The Bloch and des Cloizeaux effective Hamiltonians

An effective Hamiltonian is an operator on a subspace of dimension d whose eigenvalues are d chosen eigenvalues of the full Hamiltonian. This requirement does not fix the operator, because a similarity transformation within the subspace preserves the eigenvalues. The operator is fixed once its eigenvectors are prescribed as well. Bloch's Hamiltonian has as eigenvectors the projections of the true eigenvectors onto the subspace. That of des Cloizeaux has as eigenvectors the orthonormal basis closest to those projections. We construct both, find the transformation that connects them, and compare their perturbation series.

1. Premises and conventions

Let H be a Hermitian operator on a Hilbert space of finite dimension. Let P be an orthogonal projector of rank d, and let Q = 1 − P. The range of P is called the model space. Choose d orthonormal eigenvectors of H,

H|ψ_k⟩ = E_k|ψ_k⟩,  k = 1, …, d.

Their span is called the target space, and its orthogonal projector is Π = Σ_k |ψ_k⟩⟨ψ_k|. The projections of these eigenvectors onto the model space are

|φ_k⟩ = P|ψ_k⟩.  (1)

They are not renormalised. We assume that the d vectors |φ_k⟩ are linearly independent, so that they form a basis of the model space. Equivalently, no nonzero vector of the target space is orthogonal to the model space. Sections 2 to 5 rest on these premises and need no small parameter.

A dagger denotes the adjoint, and [A, B] = AB − BA. For an operator that acts within the model space, inverses, powers and logarithms are taken in that space, where P is the identity. The square root of a positive operator is its positive root.

2. The wave operator and the Bloch Hamiltonian

Since the |φ_k⟩ form a basis of the model space, a linear operator Ω is defined uniquely by

Ω|φ_k⟩ = |ψ_k⟩,  ΩQ = 0.  (2)

This wave operator rebuilds a vector of the target space from its projection. From (1) and (2), PΩ|φ_k⟩ = |φ_k⟩ for each k, so PΩ = P. Together with Ω = ΩP this gives

Ω = P + X,  X = QXP.  (3)

The operator X supplies the components that lie outside the model space.

The Bloch Hamiltonian is defined by

H_B = PHΩ.  (4)

It acts within the model space. Applied to a projection, it gives PH|ψ_k⟩ = E_k P|ψ_k⟩, that is,

H_B|φ_k⟩ = E_k|φ_k⟩.  (5)

Thus H_B has the d chosen energies as eigenvalues and the projections as eigenvectors. Moreover HΩ and ΩH_B both send |φ_k⟩ to E_k|ψ_k⟩, and both annihilate the range of Q. They are therefore equal:

HΩ = ΩH_B.  (6)

Projection need not preserve orthogonality. Inserting P = 1 − Q, we find the overlap matrix of the projections,

M_jk = ⟨φ_j|φ_k⟩ = δ_jk − ⟨ψ_j|Q|ψ_k⟩.  (7)

Two projections overlap when the parts removed from the two eigenvectors overlap. The consequence for H_B follows from (5) and its adjoint, the energies being real:

⟨φ_j|(H_B − H_B†)|φ_k⟩ = (E_k − E_j) M_jk.  (8)

An operator on the model space vanishes when all its matrix elements in a basis vanish. Hence H_B is Hermitian if and only if projections belonging to different energies are orthogonal.

3. The metric

The scalar product of two target vectors Ω|u⟩ and Ω|v⟩, with |u⟩ and |v⟩ in the model space, is ⟨u|N|v⟩, where

N = PΩ†ΩP = Ω†Ω = P + X†X.  (9)

The cross terms PX and X†P vanish by (3). The operator N is Hermitian, and ⟨u|N|u⟩ = ‖u‖² + ‖Xu‖². Its eigenvalues on the model space are therefore at least 1, and N^(1/2) and N^(−1/2) exist and are Hermitian. We call N the metric. In this metric the projections are orthonormal, since by (2)

⟨φ_j|N|φ_k⟩ = ⟨ψ_j|ψ_k⟩ = δ_jk.  (10)

Now multiply (6) from the left by Ω†. The result is Ω†HΩ = N H_B. The left side is Hermitian, so the right side equals its own adjoint:

N H_B = Ω†HΩ = H_B† N.  (11)

This says that H_B is self-adjoint with respect to the scalar product ⟨u|N|v⟩. To obtain an operator that is Hermitian in the ordinary scalar product, we absorb one factor N^(1/2) into each vector.

4. The des Cloizeaux Hamiltonian

Define

H_dC = N^(1/2) H_B N^(−1/2).  (12)

By (11), H_B = N⁻¹Ω†HΩ. Substitution in (12) gives

H_dC = N^(−1/2) Ω†HΩ N^(−1/2) = U†HU,  U = ΩN^(−1/2).  (13)

In this form H_dC is manifestly Hermitian. In the form (12) it is a similarity transform of H_B, so it has the same eigenvalues with the same multiplicities. Its eigenvectors are

|χ_k⟩ = N^(1/2)|φ_k⟩,  (14)

because H_dC|χ_k⟩ = N^(1/2)H_B|φ_k⟩ = E_k|χ_k⟩. By (10) they are orthonormal, and hence

H_dC = Σ_k E_k |χ_k⟩⟨χ_k|.  (15)

The operator U satisfies U†U = N^(−1/2) N N^(−1/2) = P and U|χ_k⟩ = Ω|φ_k⟩ = |ψ_k⟩. It maps the model space onto the target space and preserves scalar products.

The two Hamiltonians describe the same motion in different coordinates. Let |Ψ⟩ lie in the target space and obey the Schrödinger equation in the time τ. Its projection |φ⟩ = P|Ψ⟩ satisfies |Ψ⟩ = Ω|φ⟩, so projecting the equation gives iħ d|φ⟩/dτ = H_B|φ⟩. The conserved norm is ⟨Ψ|Ψ⟩ = ⟨φ|N|φ⟩. The vector |χ⟩ = N^(1/2)|φ⟩ obeys iħ d|χ⟩/dτ = H_dC|χ⟩, and the same conserved norm is ⟨χ|χ⟩. Since |Ψ⟩ = U|χ⟩, the expectation value of an observable O is ⟨χ|U†OU|χ⟩.

5. The eigenvectors are the symmetrically orthonormalised projections

Let F be the linear map from the space of columns of d complex numbers to the model space that sends the kth unit column to |φ_k⟩. It is invertible because the projections form a basis. By its definition,

F†F = M,  FF† = Σ_k |φ_k⟩⟨φ_k| = PΠP.

Equation (10) reads F†NF = 1. Solving for N gives N = (F†)⁻¹F⁻¹ = (FF†)⁻¹, so that

N⁻¹ = FF† = PΠP.  (16)

Also ΠP = Σ_k |ψ_k⟩⟨φ_k| = ΩFF† = ΩN⁻¹, and therefore

Ω = ΠP(PΠP)⁻¹.  (17)

The operators Ω and N thus depend on the two projectors alone. Neither they nor the two effective Hamiltonians are affected by the phases of the |ψ_k⟩, or by the choice of basis among target eigenvectors of equal energy.

The identity (FF†)F = F(F†F) extends by repetition to f(FF†)F = F f(F†F) for any polynomial f. The operators FF† and F†F are similar, since FF† = F(F†F)F⁻¹, and so they share their eigenvalues m_1, …, m_d, which are positive. Choose a polynomial that takes the value m^(−1/2) at each of these eigenvalues. Then (FF†)^(−1/2)F = F M^(−1/2). By (16) the left side is N^(1/2)F, whose kth column is |χ_k⟩. Hence

|χ_k⟩ = Σ_j |φ_j⟩ (M^(−1/2))_jk.  (18)

This is Löwdin's symmetric orthonormalisation of the projections. It treats all of them alike: permuting the |φ_k⟩ permutes the |χ_k⟩ in the same way.

The basis (18) is also the orthonormal basis closest to the projections. Any orthonormal basis of the model space can be written as |χ′_k⟩ = Σ_j |χ_j⟩G_jk with a unitary matrix G. From (18), ⟨φ_k|χ_j⟩ = (M^(1/2))_kj, and therefore

Σ_k ‖χ′_k − φ_k‖² = d + tr M − 2 Re tr(M^(1/2)G).  (19)

Evaluate the last trace in an orthonormal eigenbasis of M. Its real part is Σ_i √m_i Re G_ii, with G_ii the diagonal elements of G in that basis. The columns of a unitary matrix have unit length, so Re G_ii ≤ 1, and equality for all i forces G = 1. The sum (19) therefore has its unique minimum at |χ′_k⟩ = |χ_k⟩, where it equals Σ_i (1 − √m_i)².

Finally, ‖χ′_k − ψ_k‖² = ‖χ′_k − φ_k‖² + ‖Qψ_k‖², and the last term does not depend on G. The same basis is thus the orthonormal basis of the model space closest to the true eigenvectors.

6. Perturbation series for a degenerate level

We now add a premise. Let

H = H₀ + λV,

with H₀ and V Hermitian and λ real, and let P project onto the whole eigenspace of H₀ belonging to one eigenvalue E₀. Then H₀P = PH₀ = E₀P, and E₀ − H₀ is invertible on the range of Q. Define the reduced resolvent

R = Q(E₀ − H₀)⁻¹Q,

with the inverse taken on that range. It is Hermitian, and RP = PR = 0. With this sign convention, states above E₀ contribute negative eigenvalues to R.

As target space we take the span of the d eigenvectors whose energies tend to E₀ as λ → 0. By the analytic perturbation theorem for an isolated eigenvalue of a finite Hermitian matrix, its projector Π is a convergent power series in λ for sufficiently small |λ|, with Π = P at λ = 0. For sufficiently small |λ| the operator PΠP = Σ_k |φ_k⟩⟨φ_k| is then invertible on the model space, so the projections are independent, as section 1 requires. By (16) and (17), Ω, N and N^(±1/2) are convergent power series too, each equal to P at λ = 0. We may therefore compare coefficients of powers of λ.

Since PH₀Ω = E₀PΩ = E₀P, the definition (4) becomes

H_B = E₀P + λPVP + λPVX.  (20)

To find X, multiply (6) from the left by Q. The left side gives H₀X + λQVΩ. The right side gives XH_B = E₀X + λXVΩ, where X = XP has been used. Equating the two,

(E₀ − H₀)X = λ(QVΩ − XVΩ).

Both sides map into the range of Q, so multiplication by R yields the Bloch equation

X = λRV(P + X) − λRXV(P + X).  (21)

Insert X = λX₁ + λ²X₂ + …. The second term on the right contains a factor λX and starts at second order. The first two orders are therefore

X₁ = RVP,

X₂ = RVX₁ − RX₁VP = RVRVP − R²VPVP.  (22)

Write H_B = E₀P + λH_B⁽¹⁾ + λ²H_B⁽²⁾ + λ³H_B⁽³⁾ + …. Substitution of (22) in (20) gives

H_B⁽¹⁾ = PVP,

H_B⁽²⁾ = PVRVP,

H_B⁽³⁾ = PVRVRVP − PVR²VPVP.  (23)

The first two coefficients and the first term of the third read the same forwards and backwards as products of Hermitian factors, so they are Hermitian. The remaining term is −CA, with the two Hermitian operators

A = PVP,  C = PVR²VP.

The adjoint of CA is AC. Consequently

H_B − H_B† = −λ³[C, A] + O(λ⁴).  (24)

7. Comparison of the two series

By (9) and (22), the leading correction to the metric is λ²X₁†X₁ = λ²C. The binomial series then gives

N = P + λ²C + O(λ³),

N^(±1/2) = P ± (1/2)λ²C + O(λ³).  (25)

Subtract H_B = H_B N^(1/2) N^(−1/2) from (12). The difference is

H_dC − H_B = [N^(1/2), H_B] N^(−1/2) = [N^(1/2) − P, H_B − E₀P] N^(−1/2).

In the second step multiples of P have been removed from both entries of the commutator, which is allowed because P commutes with each operator on the model space. Here the degeneracy enters: it makes the whole zeroth-order part of H_B a multiple of P. The first entry is now (1/2)λ²C + O(λ³) and the second is λA + O(λ²). Hence

H_dC − H_B = (1/2)λ³[C, A] + O(λ⁴).  (26)

The two Hamiltonians agree through second order. At third order the term −CA of the Bloch series is replaced by

−CA + (1/2)(CA − AC) = −(1/2)(CA + AC).

Written out, the des Cloizeaux series is

H_dC = E₀P + λPVP + λ²PVRVP + λ³(PVRVRVP − (1/2)(PVR²VPVP + PVPVR²VP)) + O(λ⁴).  (27)

The third-order terms of the two series differ if and only if PVR²VP and PVP fail to commute. If they commute, for instance because PVP is a multiple of P, any difference is of fourth or higher order.

Although the series (23) and (27) differ at third order, either one, cut off after that order, gives the energies with an error O(λ⁴). The truncated des Cloizeaux series differs from H_dC by O(λ⁴). The truncated Bloch series differs from H_B by O(λ⁴), so the similarity transformation (12) turns it into H_dC + O(λ⁴) without changing its eigenvalues. By the Bauer–Fike theorem, adding a perturbation of spectral norm δ to a Hermitian matrix gives a matrix each of whose eigenvalues lies within δ of an unperturbed one. This proves the statement for both truncations.

Through third order, (27) is the Hermitian part of the Bloch series. To see how far this relation extends, put K = (1/2) ln N = (1/2)λ²C + O(λ³). Since K and H_dC are Hermitian, (12) gives

H_B = exp(−K) H_dC exp(K),  H_B† = exp(K) H_dC exp(−K).

Expand both in nested commutators with K. Terms with an odd number of commutators cancel in the sum, leaving

(1/2)(H_B + H_B†) = H_dC + (1/2)[K, [K, H_dC]] + …,

where the next term contains four factors K. The part E₀P of H_dC again drops out of the commutators, and so

(1/2)(H_B + H_B†) − H_dC = (1/8)λ⁵[C, [C, A]] + O(λ⁶).  (28)

The Hermitian part of H_B thus coincides with H_dC through fourth order, and departs from it at fifth order when the double commutator is nonzero.

8. Singlet and triplet of a double dot in a field gradient

Consider a model of two electrons in a silicon double quantum dot. Its premises are one orbital in each dot, a single valley, spin-conserving tunnelling, and a magnetic field along z with the values B_L and B_R at the left and right dots. The g factor, the fields and the energies introduced below are assumed parameters of this model.

The total spin along z is conserved, and we work in the sector where it vanishes. With one electron in each dot the states are the singlet and the triplet

|S⟩ = (|↑↓⟩ − |↓↑⟩)/√2,  |T⟩ = (|↑↓⟩ + |↓↑⟩)/√2,

where the first arrow refers to the left dot. Their energy without tunnelling and field is taken as zero. The model contains one further state, the singlet |D⟩ with both electrons in the right dot, at an energy Δ > 0. The doubly occupied state of the left dot is excluded by premise.

Tunnelling conserves spin, so it couples |D⟩ to |S⟩ and not to |T⟩. We call this matrix element t and choose the phase of |D⟩ so that t > 0. The Zeeman energy is gμ_B(B_L s_L + B_R s_R), where μ_B is the Bohr magneton and s_L and s_R are the z components of the spin in each dot in units of ħ. It vanishes on |D⟩ and has the values +b on |↑↓⟩ and −b on |↓↑⟩, with

b = gμ_B(B_L − B_R)/2.

It therefore sends |S⟩ to b|T⟩ and |T⟩ to b|S⟩. We take 0 < b < Δ. Writing matrices row by row, in the basis order S, T, D,

H = [[0, b, t], [b, 0, 0], [t, 0, Δ]].  (29)

Perturbation series. Take H₀ = Δ|D⟩⟨D| and let V contain t and b. Set λ = 1, so that orders are counted in t and b jointly. The model space is spanned by |S⟩ and |T⟩, with E₀ = 0 and R = −|D⟩⟨D|/Δ. Define

J = t²/Δ,  η = t²/Δ².

The operators in the series are then

A = b(|S⟩⟨T| + |T⟩⟨S|),  PVRVP = −J|S⟩⟨S|,  C = η|S⟩⟨S|.

The term PVRVRVP vanishes because ⟨D|V|D⟩ = 0, and CA = ηb|S⟩⟨T|. Through third order, (23) and (27) give, in the basis S, T,

H_B ≈ [[−J, b(1 − η)], [b, 0]],

H_dC ≈ [[−J, b(1 − η/2)], [b(1 − η/2), 0]].  (30)

The commutator that separates them is [C, A] = ηb(|S⟩⟨T| − |T⟩⟨S|). It requires both tunnelling and a field difference. Tunnelling gives |S⟩ a larger metric weight than |T⟩, and the field difference couples these two unequally weighted states. In H_B the whole reduction of the coupling falls on one off-diagonal element. The transformation (12) multiplies that element by 1 + η/2 and the other by 1 − η/2, which makes them equal to this order.

Closed form. The characteristic polynomial of (29) is

p(E) = det(E − H) = (E − Δ)(E² − b²) − t²E.  (31)

It is positive at E = −b and E = 0, and negative at E = b and E = Δ. Since its leading term is E³, its roots satisfy E₁ < −b, 0 < E₂ < b and E₃ > Δ. The two lower roots define the target space. The second and third rows of the eigenvalue equation show that the eigenvector for a root E_k is proportional to

(E_k, b, tE_k/(E_k − Δ)).  (32)

For k = 3, divide by the last component and use p(E₃) = 0. The vector becomes (−x, −y, 1), with

x = −tE₃/(E₃² − b²),  y = −tb/(E₃² − b²).  (33)

The target space is the orthogonal complement of this vector. It is spanned by |S⟩ + x|D⟩ and |T⟩ + y|D⟩, whose projections are |S⟩ and |T⟩. The independence premise therefore holds, and these two vectors are Ω|S⟩ and Ω|T⟩. Equations (4) and (9) give

H_B = [[tx, b + ty], [b, 0]],

N = [[1 + x², xy], [xy, 1 + y²]].  (34)

The matrix N − P has the eigenvalues 0 and r² − 1, where r = √(1 + x² + y²). Therefore

N^(1/2) = P + (N − P)/(1 + r),

N^(−1/2) = P − (N − P)/(r(1 + r)),  (35)

since the right sides have the eigenvalues 1, r and 1, 1/r on the respective eigenvectors of N. Inserting (34) and (35) in (12) gives H_dC in terms of the single root E₃.

The closed form reproduces the series. From (31), E₃ = Δ + t²/Δ up to terms of fourth order. Then (33) gives y = −tb/Δ² up to terms of fourth order, and x = −t/Δ + t(t² − b²)/Δ³ up to terms of fifth order. With these values (34) returns the Bloch matrix of (30), and it also supplies the fourth-order term of the SS element, t²(t² − b²)/Δ³.

9. Numerical illustration

Assume g = 2, a field difference B_L − B_R = 0.03 T produced by the gradient, a tunnel coupling t = 0.01 meV and a charge excitation energy Δ = 0.2 meV. The results below belong to the model with these assumed values. They give b = 1.737 µeV, J = 0.500 µeV and η = 0.00250.

The eigenvalues of (29) are E₁ = -2.001590 µeV, E₂ = 1.502796 µeV and E₃ = 200.4988 µeV. From (33), x = −0.04988 and y = −4.320 × 10⁻⁴.

The table lists the matrix elements in µeV, with the ST element meaning ⟨S|H_eff|T⟩ for each effective Hamiltonian H_eff. The last column is the splitting of the two eigenvalues, w = √((H_SS − H_TT)² + 4H_ST H_TS), also in µeV.

Hamiltonian | SS | ST | TS | w
Either, second order | -0.500000 | 1.736515 | 1.736515 | 3.508836
Bloch, third order | -0.500000 | 1.732173 | 1.736515 | 3.504537
des Cloizeaux, third order | -0.500000 | 1.734344 | 1.734344 | 3.504539
Bloch, closed form | -0.498794 | 1.732195 | 1.736515 | 3.504386
des Cloizeaux, closed form | -0.498794 | 1.734353 | 1.734353 | 3.504386

The TT element is zero in the first four rows and −2.3 × 10⁻⁸ µeV in the last.

The two closed forms have the same splitting, E₂ − E₁, although their matrix elements differ. The second-order splitting exceeds it by 0.0045 µeV. The third-order splittings exceed it by 1.51 × 10⁻⁴ µeV (Bloch) and 1.54 × 10⁻⁴ µeV (des Cloizeaux), each less than a tenth of the second-order error. Most of this remainder comes from the omitted fourth-order term of the SS element, which is 0.00121 µeV.

In the closed-form Bloch matrix the TS element exceeds the ST element by 0.004320 µeV. The third-order prediction of (24), ηb = 0.004341 µeV, agrees with this to within one per cent. The mean of the two Bloch elements exceeds the des Cloizeaux element by 1.34 × 10⁻⁶ µeV, to be compared with the fifth-order term of (28), η²b/8 = 1.36 × 10⁻⁶ µeV.

Normalising the eigenvectors (32) with positive T components and projecting them gives, in the basis S, T,

φ₁ = (-0.754825, 0.654861),  φ₂ = (0.654032, 0.755749).

These are the eigenvectors of H_B, and their overlap is M₁₂ = 0.00123. Symmetric orthonormalisation by (18) turns them into

χ₁ = (-0.755756, 0.654853),  χ₂ = (0.654853, 0.755756).

The same two vectors result from applying N^(1/2) of (35) to φ₁ and φ₂, and the sum E₁|χ₁⟩⟨χ₁| + E₂|χ₂⟩⟨χ₂| reproduces the des Cloizeaux matrix in the last row of the table.

The two off-diagonal elements of H_B move apart as the tunnel coupling grows, TS staying at b while ST falls, and the single element of H_dC runs almost midway between them, in line with (28). The figure shows these elements against t at fixed Δ = 0.2 meV and b = 1.737 µeV, in closed form and to third order (30). The series follow the closed forms closely at the value t = 0.01 meV used in the table, but overestimate the reduction of the coupling once t is no longer small compared with Δ.

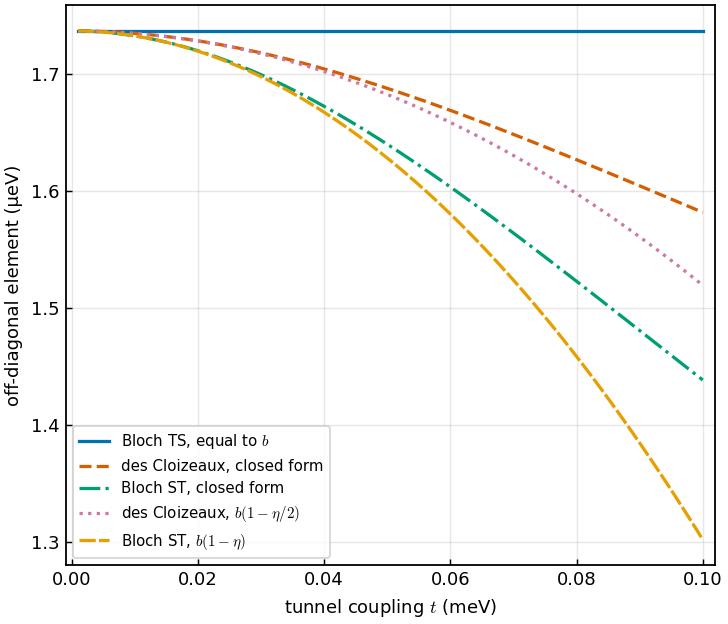

